Appendix: Cavity and reaction fields of an ellipsoidal solute

A.1 Model, definitions and result

A solute occupies the ellipsoidal cavity

x₁²/a₁² + x₂²/a₂² + x₃²/a₃² ≤ 1,

with semi-axes a₁ = a, a₂ = b, a₃ = c and volume V = 4πabc/3. The cavity has the vacuum permittivity ε₀. The rest of space is filled by the solvent, a homogeneous, isotropic, linear and local dielectric with static relative permittivity ε ≥ 1 and no free charge. The dipole moment μ of the solute is rigid and is spread evenly over the cavity as a polarisation P = μ/V. Far from the cavity the field in the solvent tends to a uniform value E.

SI units are used. The unit normal n points from the cavity into the solvent, and the superscripts − and + mark the inside and the outside of the wall. The indexes i and j label the principal axes and are summed where Σ is written.

The total field is F = −∇φ. A uniform P has no volume charge and has the surface charge P·n, so φ obeys Laplace's equation on both sides of the wall. Continuity of the potential and of the normal displacement requires

φ⁻ = φ⁺,   ∂φ⁻/∂n − ε ∂φ⁺/∂n = P·n/ε₀   on the wall,   (1)

and φ + E·r is to vanish at infinity.

These conditions admit at most one solution. The difference ψ of two solutions obeys (1) with P = 0 and falls off at least as 1/r. Green's identity then shows that the integral of |∇ψ|² over the cavity, plus ε times its integral over the solvent, is zero. Hence ψ is constant, and its value at infinity makes it zero. A trial solution that meets all the conditions is therefore the solution.

The cavity field G is the field inside the cavity when μ = 0. The reaction field R is the field inside when E = 0, less the field that the same polarisation produces there in vacuum. Scholte's result is that both are uniform, with the components

Gᵢ = gᵢEᵢ,   gᵢ = ε/[ε + (1 − ε)Aᵢ],   (2)

Rᵢ = fᵢμᵢ,   fᵢ = 3Aᵢ(1 − Aᵢ)(ε − 1)/{4πε₀abc [ε + (1 − ε)Aᵢ]}.   (3)

In Gaussian units the factor 4πε₀ in (3) is omitted. The depolarisation factors are

Aᵢ = (abc/2) ∫₀^∞ ds/[(s + aᵢ²)Δ(s)],   Δ(s) = √[(s + a²)(s + b²)(s + c²)].   (4)

Since Σ 1/(s + aᵢ²) = 2Δ′/Δ and Δ(0) = abc, their sum is

Σ Aᵢ = abc ∫₀^∞ (Δ′/Δ²) ds = 1.

Each Aᵢ is positive and so lies between 0 and 1. The denominator common to (2) and (3) is abbreviated as

Dᵢ = ε + (1 − ε)Aᵢ = 1 + (ε − 1)(1 − Aᵢ),

and its second form shows that Dᵢ ≥ 1.

A.2 First derivation: Laplace's equation on confocal ellipsoids

The first route constructs the potential in all of space and matches its two parts at the wall.

Step 1. The confocal coordinate. For a point outside the cavity define ξ by

Σ xⱼ²/(aⱼ² + ξ) = 1.   (5)

As ξ increases from 0, the left side falls monotonically from a value above 1 towards 0, so there is one positive root. The wall is the surface ξ = 0, and ξ/r² tends to 1 at large distance. Introduce the sums

S₂ = Σ xⱼ²/(aⱼ² + ξ)²,   S₃ = Σ xⱼ²/(aⱼ² + ξ)³.

Implicit differentiation of (5) gives

∂ξ/∂xⱼ = 2xⱼ/[(aⱼ² + ξ)S₂],   |∇ξ|² = 4/S₂.   (6)

A second differentiation needs ∂S₂/∂xⱼ = 2xⱼ/(aⱼ² + ξ)² − 2S₃ ∂ξ/∂xⱼ. The three factors xⱼ, 1/(aⱼ² + ξ) and 1/S₂ in (6) then contribute, in this order,

∇²ξ = (2/S₂) Σ 1/(aⱼ² + ξ) − 4S₃/S₂² + 4S₃/S₂² = (4/S₂) Δ′(ξ)/Δ(ξ).   (7)

Step 2. The decaying harmonic function. The problem is linear, so E and P can be taken along one axis i and the three cases added afterwards. Both sources then call for a potential that is odd in xᵢ. Try the product xᵢH(ξ). By (6) and (7),

∇²(xᵢH) = 2(∂ξ/∂xᵢ)H′ + xᵢ(H″|∇ξ|² + H′∇²ξ)
= (4xᵢ/S₂) {H″ + [1/(aᵢ² + ξ) + Δ′/Δ] H′}.

The expression in braces is a function of the single variable ξ. It vanishes when (aᵢ² + ξ)Δ(ξ)H′ is constant. One solution is a constant H, which describes a uniform field. A second one, which vanishes at infinity, is

Lᵢ(ξ) = (abc/2) ∫_ξ^∞ ds/[(s + aᵢ²)Δ(s)].   (8)

At the wall Lᵢ(0) = Aᵢ and Lᵢ′(0) = −1/(2aᵢ²). At large distance the integrand behaves as s^(−5/2), so that Lᵢ approaches abc/(3r³) and xᵢLᵢ has the form of a dipole potential.

Step 3. The normal derivative. The normal is parallel to ∇ξ. On the wall (6) therefore gives nᵢ = xᵢ/(aᵢ²√S₂) and ∂ξ/∂n = 2/√S₂. It follows that

∂(xᵢLᵢ)/∂n = Aᵢnᵢ − xᵢ/(aᵢ²√S₂) = −(1 − Aᵢ)nᵢ.   (9)

The interior function xᵢ has the normal derivative nᵢ. The two functions xᵢ and xᵢLᵢ are thus proportional over the whole wall, and so are their normal derivatives. Two constants then suffice to satisfy (1) at every point.

Step 4. Matching. Put

φ⁻ = −Kxᵢ,   φ⁺ = −Eᵢxᵢ + BxᵢLᵢ(ξ),   (10)

where K is the uniform interior field. Both parts are harmonic, and φ⁺ has the required behaviour at infinity. With (9), the two conditions (1) become

K + AᵢB = Eᵢ,

−K + εEᵢ + ε(1 − Aᵢ)B = Pᵢ/ε₀.

Adding them eliminates K and leaves B with the coefficient Aᵢ + ε(1 − Aᵢ) = Dᵢ. The solution is

B = [Pᵢ/ε₀ − (ε − 1)Eᵢ]/Dᵢ,   K = (εEᵢ − AᵢPᵢ/ε₀)/Dᵢ.   (11)

Step 5. The two fields. For Pᵢ = 0 the interior field is K = εEᵢ/Dᵢ, which is (2). For Eᵢ = 0 it is K = −AᵢPᵢ/(ε₀Dᵢ). Setting ε = 1 makes Dᵢ = 1 and gives the solute's own field in vacuum, −AᵢPᵢ/ε₀. The difference is the reaction field,

Rᵢ = (AᵢPᵢ/ε₀)(1 − 1/Dᵢ) = Aᵢ(1 − Aᵢ)(ε − 1)Pᵢ/(ε₀Dᵢ).   (12)

Inserting Pᵢ = 3μᵢ/(4πabc) gives (3).

The exterior part of (10) yields a further result. For E = 0 and μ along axis i, the potential far from the solute approaches μᵢxᵢ/(4πε₀Dᵢr³). This is the vacuum potential of a dipole μᵢ/Dᵢ.

A.3 Second derivation: Coulomb's law and the induced wall charge

The second route replaces the solvent by its bound charge and finds the field of that charge from Coulomb's law in vacuum. It uses no result of Section A.2.

Step 1. An equation for the wall charge. The polarisation of the solvent is ε₀(ε − 1)F. Because ε is constant and there is no free charge, F has zero divergence in the solvent, and so has the polarisation. The bound charge of the solvent therefore lies on the wall. The outward normal of the solvent is −n, so the density of this charge is

σ = −ε₀(ε − 1) F⁺·n.

The wall carries the total charge σ + P·n. Gauss's law for a thin box that straddles it gives

ε₀(F⁺ − F⁻)·n = σ + P·n.

Eliminating F⁺ between the two relations leaves

εσ = −(ε − 1)(ε₀F⁻ + P)·n.   (13)

The interior field F⁻ is the sum of E and the Coulomb field of σ + P·n. Equation (13) is thus a linear integral equation for σ.

Step 2. The potential of a charge Q·n. Let Q be any constant vector, and let the wall carry the charge density Q·n. At an interior point r, Coulomb's law and the divergence theorem give

4πε₀φ(r) = ∮ Q·n′ dS′/|r − r′| = ∫ Q·∇′(1/|r − r′|) dV′,

where the last integral runs over the cavity. Take polar coordinates centred on r, writing r′ = r + ρu with a unit vector u. Then ∇′(1/|r − r′|) = −u/ρ² and dV′ = ρ² dρ dΩ. The powers of ρ cancel, and the radial integration gives the distance ℓ(u) from r to the wall in the direction u:

4πε₀φ(r) = −∮ (Q·u) ℓ(u) dΩ.   (14)

Step 3. Opposite ends of a chord. Substituting r + ℓu into the equation of the wall gives the quadratic

wℓ² + 2hℓ − (1 − Σ xⱼ²/aⱼ²) = 0,

w = Σ uⱼ²/aⱼ²,   h = Σ xⱼuⱼ/aⱼ².

For an interior point the product of the roots is negative. The positive root is ℓ(u), and the negative root is −ℓ(−u), which belongs to the other end of the same chord. The sum of the roots is

ℓ(u) − ℓ(−u) = −2(h/w).   (15)

The factor Q·u in (14) is odd in u, so the even part of ℓ integrates to zero. Hence ℓ can be replaced by its odd part, which is −h/w by (15):

4πε₀φ(r) = ∮ (Q·u)(h/w) dΩ.

The right side is linear in r, because h is linear in r and w does not contain it. Terms in uᵢuⱼ with i ≠ j change sign under the reflection uᵢ → −uᵢ and drop out. What remains is

φ(r) = Σ NᵢQᵢxᵢ/ε₀,   Nᵢ = (1/4π) ∮ [uᵢ²/(aᵢ²w)] dΩ.   (16)

A wall charge Q·n therefore produces a uniform interior field with the components −NᵢQᵢ/ε₀. The three integrands in (16) are non-negative and add up to 1, so the Nᵢ lie between 0 and 1 and Σ Nᵢ = 1.

Step 4. Solution of the integral equation. Try σ = q·n with a constant vector q. The total wall charge is then (q + P)·n, and by (16)

Fᵢ⁻ = Eᵢ − Nᵢ(qᵢ + Pᵢ)/ε₀.

Each side of (13) is now the scalar product of n with a constant vector. The equation holds over the whole wall when these vectors are equal:

εqᵢ = −(ε − 1)[ε₀Eᵢ + (1 − Nᵢ)Pᵢ − Nᵢqᵢ].

Collecting the terms in qᵢ gives

qᵢ = −(ε − 1)[ε₀Eᵢ + (1 − Nᵢ)Pᵢ]/[ε + (1 − ε)Nᵢ].   (17)

The potential of these charges is continuous, and the two relations of Step 1 combine to give the second condition in (1). By Section A.1 it is the solution.

Step 5. The two fields. Leaving out the solute's own charge P·n, the field in the cavity is E plus the field of σ:

Eᵢ − Nᵢqᵢ/ε₀ = εEᵢ/[ε + (1 − ε)Nᵢ] + Nᵢ(1 − Nᵢ)(ε − 1)Pᵢ/{ε₀[ε + (1 − ε)Nᵢ]}.   (18)

The first term is the cavity field and the second is the reaction field. With Pᵢ = 3μᵢ/(4πabc) they are (2) and (3), with Nᵢ in place of Aᵢ. The product Nᵢ(1 − Nᵢ) has a direct meaning here. The solute's own normal field just outside the wall is (1 − Nᵢ)Pᵢnᵢ/ε₀, and this field induces the wall charge. The factor Nᵢ converts the induced charge into a field inside.

Step 6. Identity of Nᵢ and Aᵢ. For a vector y put w(y) = Σ yⱼ²/aⱼ², and consider the integral over all y

Jᵢ = ∫ [yᵢ²/(aᵢ²w(y))] exp(−|y|²) d³y.

The factor in square brackets is independent of the length of y, and its average over directions is Nᵢ. Hence Jᵢ = π^(3/2) Nᵢ. Alternatively, insert 1/w = ∫₀^∞ exp(−sw) ds and exchange the order of integration, which is allowed because the integrand is non-negative. The integral over y becomes a product of three Gaussian integrals with the coefficients 1 + s/aⱼ²:

∫ (yᵢ²/aᵢ²) exp[−Σ (1 + s/aⱼ²)yⱼ²] d³y = π^(3/2) abc/[2(s + aᵢ²)Δ(s)].

Integration over s and comparison with (4) give Jᵢ = π^(3/2) Aᵢ. Thus Nᵢ = Aᵢ, which completes the second derivation.

A.4 The sphere and a prolate solute

For a sphere of radius a the three factors are equal, and the sum rule makes each 1/3. Equations (2) and (3) reduce to Onsager's expressions,

g = 3ε/(2ε + 1),   f = 2(ε − 1)/[4πε₀a³(2ε + 1)].

For a prolate spheroid with a > b = c, define the eccentricity e = √(1 − b²/a²). With t = u₁, the integrand of N₁ in (16) is (1 − e²)t²/(1 − e²t²), so

A₁ = (1 − e²) ∫₀¹ t² dt/(1 − e²t²) = (1 − e²)(artanh e − e)/e³,   (19)

and A₂ = A₃ = (1 − A₁)/2. The integrand is less than t² for 0 < t < 1, and therefore A₁ < 1/3 < A₂ < 1/2.

To compare shapes at equal volume, put κ = (ε − 1)/ε and write

g = 1/(1 − κA),   f = κA(1 − A)/[ε₀V(1 − κA)].

For ε > 1, g increases with A. The derivative of A(1 − A)/(1 − κA) is [(1 − A)² − (1 − κ)A²]/(1 − κA)². Since κ lies between 0 and 1, this is positive for A < 1/2, so f increases over that range too. Both factors are therefore smaller along the long axis than for the sphere of equal volume, and larger across it.

Raising the dipole moment by dμ at E = 0 takes the reversible work −R·dμ in addition to the work needed in vacuum. Since R is linear in μ, integration from zero gives the electrostatic solvation energy

W = −½ Σ fᵢμᵢ².   (20)

As a model solute of the acetonitrile kind, take a prolate cavity with its dipole along the long axis. The parameters are all assumed: a = 0.3 nm, b = c = 0.2 nm, μ = 4 debye and ε = 36. The results below belong to this model and are not data for the compound. The eccentricity is 0.745, and the sphere of equal volume has the radius 0.229 nm. The table gives the axial case, the same dipole turned across the axis, and the sphere.

Case | A | g | 4πε₀f (nm⁻³) | R (V/nm) | W (kJ/mol)
Spheroid, axial | 0.233 | 1.29 | 56.2 | 6.73 | −27.1
Spheroid, transverse | 0.384 | 1.59 | 91.6 | 11.0 | −44.1
Sphere | 1/3 | 1.48 | 79.9 | 9.58 | −38.5

For the axial dipole, the reaction field and the solvation energy are 0.703 times their values in the sphere. The axial cavity field is 0.874 times the spherical one.

The comparison at equal volume extends to other prolate shapes through (19), and the figure shows f and g, each divided by its value for the sphere, against the aspect ratio a/b at ε = 36. As the cavity lengthens, both factors fall below the spherical values along the axis and rise above them across it. In either direction the reaction field is more sensitive to the shape than the cavity field, and it changes most for an axial dipole.

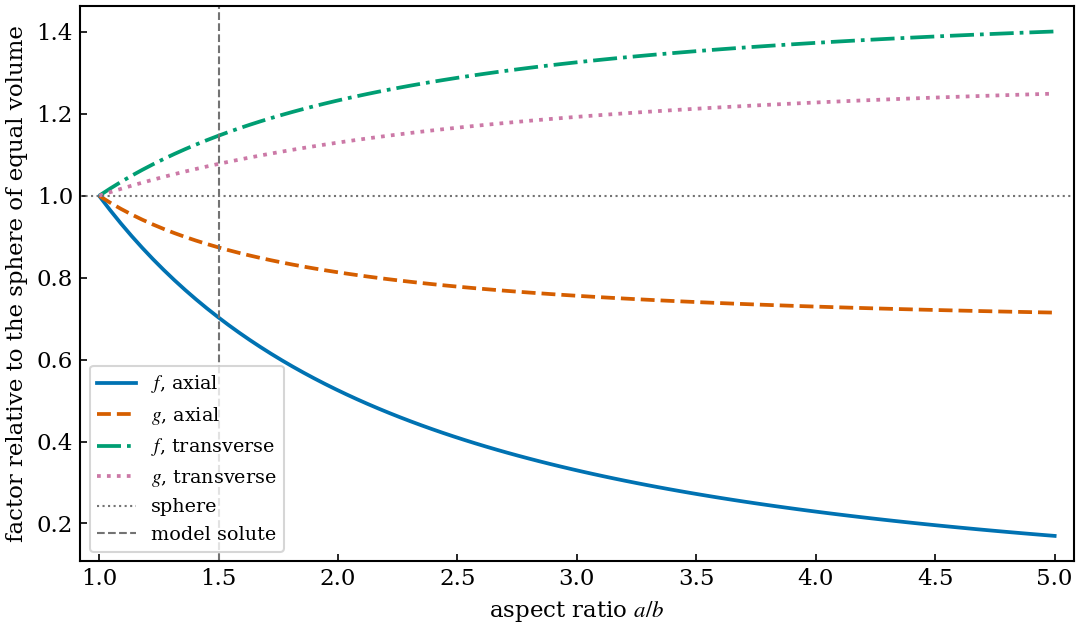

A.5 What each route assumes

Both routes rest on the premises of Section A.1: static fields, a sharp and fixed ellipsoidal wall, vacuum permittivity inside it, and an unbounded solvent that is homogeneous, isotropic, linear, local and free of mobile ions. Both take the distant field to be uniform and the dipole to be rigid and evenly spread. Both start from a trial form and rely on the uniqueness theorem, whose proof uses a positive ε. Neither expands in the eccentricity or in ε − 1, and neither needs the semi-axes to be distinct.

The first route uses the uniformity of the solvent to obtain Laplace's equation outside the cavity. It uses the ellipsoidal shape twice: the confocal family (5) reduces that equation to an ordinary differential equation, and (9) makes the exterior normal derivative proportional to nᵢ. It obtains the reaction field by subtracting a vacuum problem, and it supplies the potential at every point of the solvent.

The second route uses the uniformity of the solvent to confine the bound charge to the wall. It needs Coulomb's law, superposition and the jump of the normal field across a charged smooth surface. The shape enters through the chords: each ray from an interior point meets the wall once, and the wall is a quadric, so that (15) is linear in position. This route needs no exterior solution. It separates solute charge from solvent charge at the outset and supplies the induced density σ = q·n through (17).

In both routes the even distribution of the dipole serves to make the source on the wall proportional to P·n. Green's reciprocity theorem extends the result to any rigid, neutral charge distribution inside the cavity, with dipole moment μ′ and a reaction field R′(r) that may vary with position. The theorem holds both with the solvent and in vacuum, and hence for the difference. The energy of that distribution in the reaction field of a uniform P is −Σ fᵢVPᵢμ′ᵢ. It equals the energy of the uniform P in the field R′, which is −P·∫R′ dV. Since P is arbitrary,

(1/V) ∫ R′ᵢ dV = fᵢμ′ᵢ.

For any such distribution, a point dipole included, the factor (3) gives the reaction field averaged over the cavity. For the evenly spread dipole it gives the reaction field at every interior point.